# Two states, one square root: notes on the radius of convergence

**Conventions.** The perturbation parameter is $z$: the series is expanded about $z=0$, and the physical Hamiltonian is $H(1)$. The parameters $D>0$, $g$ and $d\neq0$ are real energies, and

$$H(z)=\begin{pmatrix}0&zd\\ zd&D+zg\end{pmatrix},\qquad q=\sqrt{g^2+4d^2}>0 .$$

## Problem 1. Where did the other diagonal elements go, and which root is meant?

Start from $H_0=\mathrm{diag}(a,\,a+D)$ and a perturbation with diagonal elements $v$, $v+g$ and off-diagonal element $d$. Reduce it to $H(z)$ and find the eigenvalue that starts at the lower level.

**Solution.** The full matrix is $(a+vz)\mathbf 1+H(z)$. Its eigenvalues are those of $H(z)$ plus a linear polynomial in $z$. The reduction therefore changes the orders 0 and 1 and leaves all higher orders and the radius of convergence as they are.

The characteristic equation of $H(z)$ is

$$E^2-(D+gz)E-d^2z^2=0 .$$

The condition $E(0)=0$ selects

$$E(z)=\tfrac12(D+gz)-\tfrac12\sqrt{S(z)},\qquad S(z)=(D+gz)^2+4d^2z^2,\qquad \sqrt{S(0)}=+D .$$

*Comment on the sign.* For real $z$ both squares in $S$ would have to vanish for $S=0$. The second vanishes at $z=0$, where the first equals $D^2>0$. So $S>0$ on the whole real axis, the root keeps its positive sign there, and $E(1)$ is the lower eigenvalue of $H(1)$.

## Problem 2. Are the zeros of $S$ really branch points?

Find the zeros and show that the two eigenvalues change places around each of them.

**Solution.** $S=0$ means $D+gz=\pm2idz$. Solving for $z$ gives the pair

$$z_\pm=\frac{D(-g\pm2id)}{g^2+4d^2},\qquad |z_\pm|=\frac{D}{q}.$$

A zero of $S$ gives a branch point of $\sqrt S$ if it is simple. With $S'(z)=2Dg+2q^2z$,

$$S'(z_\pm)=2Dg+2D(-g\pm2id)=\pm4iDd\neq0 .$$

Near $z_\pm$ the radicand is $S'(z_\pm)(z-z_\pm)$ to first order. One small circuit turns its phase by $2\pi$ and that of the root by $\pi$. The root changes sign, and the two eigenvalues are exchanged.

*Comment on the eigenvectors.* At $z_\pm$ the matrix has a double eigenvalue $\lambda$, so $(H-\lambda\mathbf 1)^2=0$ by the Cayley–Hamilton theorem. But $H\neq\lambda\mathbf 1$, since the off-diagonal element $z_\pm d$ is not zero. One eigenvector is left, and $H(z_\pm)$ cannot be diagonalised. This distinguishes the point from a crossing of two uncoupled levels.

## Problem 3. Why is the radius neither smaller nor larger than $|z_\pm|$?

**Solution.** *Not smaller.* In the disc $|z|<D/q$ the polynomial $S$ has no zero. The disc is simply connected, so an analytic root with $\sqrt{S(0)}=D$ exists throughout it, and its Taylor series converges there.

*Not larger.* Suppose the series converged in a larger disc. Its sum $E$ would be analytic at $z_+$, and so would $T=D+gz-2E$. The identity $T^2=S$ holds near $z=0$ and hence in the whole larger disc. It gives $T(z_+)=0$, and its derivative $2TT'=S'$ then gives $S'(z_+)=0$. This contradicts Problem 2. Hence

$$R=\frac{D}{\sqrt{g^2+4d^2}} .$$

*Comment on $d=0$.* There $S$ is a perfect square, $E$ vanishes identically, and no branch point exists. The formula for $R$ needs $d\neq0$.

## Problem 4. What happens at $R=1$ itself?

Find the coefficients in $E(z)=\sum_nE_nz^n$ and decide whether the series converges at $z=1$ when $D^2=g^2+4d^2$.

**Solution.** Put $t=z/R$ and $x=\cos\theta=-g/q$ with $0<\theta<\pi$. Then $S=D^2(1-2xt+t^2)$. Multiply the generating function $(1-2xt+t^2)^{-1/2}=\sum_nP_n(x)t^n$ of the Legendre polynomials by $1-2xt+t^2$. For $n\ge2$ the coefficient of $t^n$ is

$$P_n-2xP_{n-1}+P_{n-2}=\frac{P_{n-2}-P_n}{2n-1},$$

where the recurrence $nP_n=(2n-1)xP_{n-1}-(n-1)P_{n-2}$ has removed $xP_{n-1}$. Therefore $E_0=E_1=0$ and

$$E_n=\frac{D}{2(2n-1)R^n}\,\bigl[P_n(x)-P_{n-2}(x)\bigr],\qquad n\ge2 .$$

For $n=2$ this is $-d^2/D$, the second-order energy.

Bernstein's inequality, $|P_n(\cos\theta)|\le\sqrt{2/(\pi n\sin\theta)}$ for $n\ge1$, now bounds the terms on the circle $|z|=R$:

$$|E_n|R^n\le\frac{D}{2n-1}\sqrt{\frac{2}{\pi(n-2)\sin\theta}},\qquad n\ge3 .$$

The bound falls as $n^{-3/2}$, so the series converges absolutely on the circle. If $R=1$, the point $z=1$ is no branch point, because $z_\pm$ are not real. $E$ is continuous there, and Abel's theorem identifies the sum with $E(1)$. For $R<1$ the point $z=1$ lies outside the circle and the series diverges. The complete criterion is

$$\text{convergence at }z=1\iff D^2\ge g^2+4d^2 .$$

*Check on the boundary.* For $D=5$, $g=3$, $d=2$ in a common energy unit, $R=1$ and $E(1)=4-2\sqrt5$, which is −0.4721. The sum through order 30 is −0.4778.

## Problem 5. Which door, and where is the avoided crossing?

Call the pair $z_\pm$ an intruder if $R<1$. It is a front-door intruder if $\mathrm{Re}\,z_\pm>0$ and a back-door intruder if $\mathrm{Re}\,z_\pm<0$. Relate the door to $g$ and to the gap on the real axis.

**Solution.** Since $\mathrm{Re}\,z_\pm=-gD/q^2$, front-door means $g<0$ and back-door means $g>0$. For $g=0$ the pair is purely imaginary and belongs to neither class.

Completing the square gives the gap between the eigenvalues at real $z$:

$$\sqrt{S(z)}=q\sqrt{(z-\mathrm{Re}\,z_\pm)^2+(\mathrm{Im}\,z_\pm)^2}.$$

It is smallest at $z=\mathrm{Re}\,z_\pm$, where it equals $2D|d|/q$. For $g\ne0$ the diagonal elements cross at $z=-D/g$. The minimum of the gap lies nearer to the origin by the factor $g^2/q^2$.

*Comment on the physical gap.* For $g>0$ the gap at $z=1$ is $\sqrt{(D+g)^2+4d^2}$, which exceeds the gap $D$ at $z=0$. A back-door intruder thus makes the series diverge although the perturbation has moved the two physical levels apart.

*Comment on signs.* $S$ is unchanged when $g$ and $z$ both change sign, so $E_n(-g)=(-1)^nE_n(g)$. Front-door and back-door series with equal $D$, $|g|$ and $|d|$ have terms of equal size and the same radius.

## Problem 6. Does weak coupling help?

Let $g>D$ and let $d$ tend to zero. Compare the radius with the individual terms.

**Solution.** Write the characteristic equation as $(D+gz)E=E^2-d^2z^2$ and compare powers of $z$:

$$DE_2=-d^2,\qquad DE_n=-gE_{n-1}+\sum_{k=2}^{n-2}E_kE_{n-k}\quad(n\ge3),$$

with an empty sum for $n=3$. Each $E_k$ is of order $d^2$, so the products are of order $d^4$. At fixed $n$,

$$E_n=-\frac{d^2}{D}\left(-\frac gD\right)^{n-2}+O(d^4).$$

For example, $E_3=d^2g/D^2$ and $E_4=d^2(d^2-g^2)/D^3$.

Each single term vanishes as $d^2$, while $R$ tends to $D/g<1$. Weak coupling makes the diverging terms small at any given order but does not remove the divergence. For $g>0$ the leading terms alternate in sign.

## Problem 7. A model of F⁻ with a diffuse back-door state

Represent F⁻ in the aug-cc-pVDZ basis by two states: the closed-shell Hartree–Fock reference, and one configuration with electrons in the diffuse functions. The Møller–Plesset partition supplies $H_0$, and $z$ multiplies the fluctuation potential. The parameters are assumed, not computed in the basis: $D=$ 60 eV, $g=$ 66 eV and $d=$ 1.5 eV. Decide on convergence. Then find the smallest upward shift $s$ of the upper zeroth-order level that restores it with $H(1)$ unchanged.

**Solution.** *Location.* The branch points have real part −0.907 and imaginary parts ±0.0412. The real part is negative, and $R=$ 0.9082 is less than 1. The state is a back-door intruder and the series diverges at $z=1$. Dividing $d$ by 10 changes the radius to 0.9091, which is still below 1.

*Shift.* Keeping $H(1)$ fixed requires $D\to D+s$ and $g\to g-s$. The criterion of Problem 4 becomes $(D+s)^2\ge(g-s)^2+4d^2$. The terms in $s^2$ cancel, and since $D+g>0$,

$$s\ge s_{\min}=\frac{g^2+4d^2-D^2}{2(D+g)} .$$

The model gives $s_{\min}=$ 3.04 eV. An assumed shift of 12 eV lies above it and raises the radius to 1.331.

*Terms and sums at $z=1$, in meV:*

| Order $n$ | $E_n$, unshifted | Sum through $n$, unshifted | Sum through $n$, shifted |
|---|---|---|---|
| 2 | -37.5 | -37.5 | -31.2 |
| 3 | 41.2 | 3.8 | -7.8 |
| 4 | -45.4 | -41.6 | -25.4 |
| 5 | 49.8 | 8.2 | -12.2 |
| 10 | -79.2 | -59.3 | -19.2 |
| 20 | -192.4 | -118.2 | -17.9 |

The lower eigenvalue of $H(1)$ is -17.9 meV for both partitions. The unshifted terms alternate in sign through order 20, and the error of their sum at that order exceeds the eigenvalue itself in magnitude. The shifted sum at order 20 agrees with the eigenvalue within one percent. The physical matrix is the same in both columns, so the divergence belongs to the partition into $H_0$ and perturbation, not to the physical spectrum of the model.

The plot below compares the lower eigenvalue $E(z)$ of the unshifted model with its series summed through orders 5, 10 and 20, for $D=$ 60 eV, $g=$ 66 eV and $d=$ 1.5 eV. The eigenvalue runs smoothly past $z=R=$ 0.9082, whereas at $z=1$ the three sums lie farther from it the higher their order.

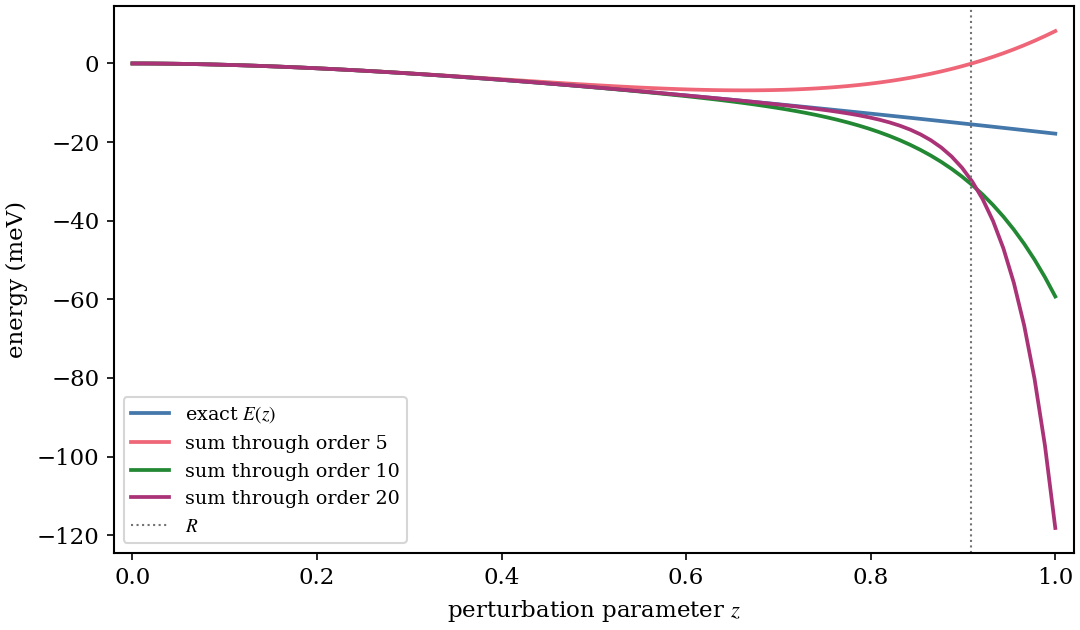

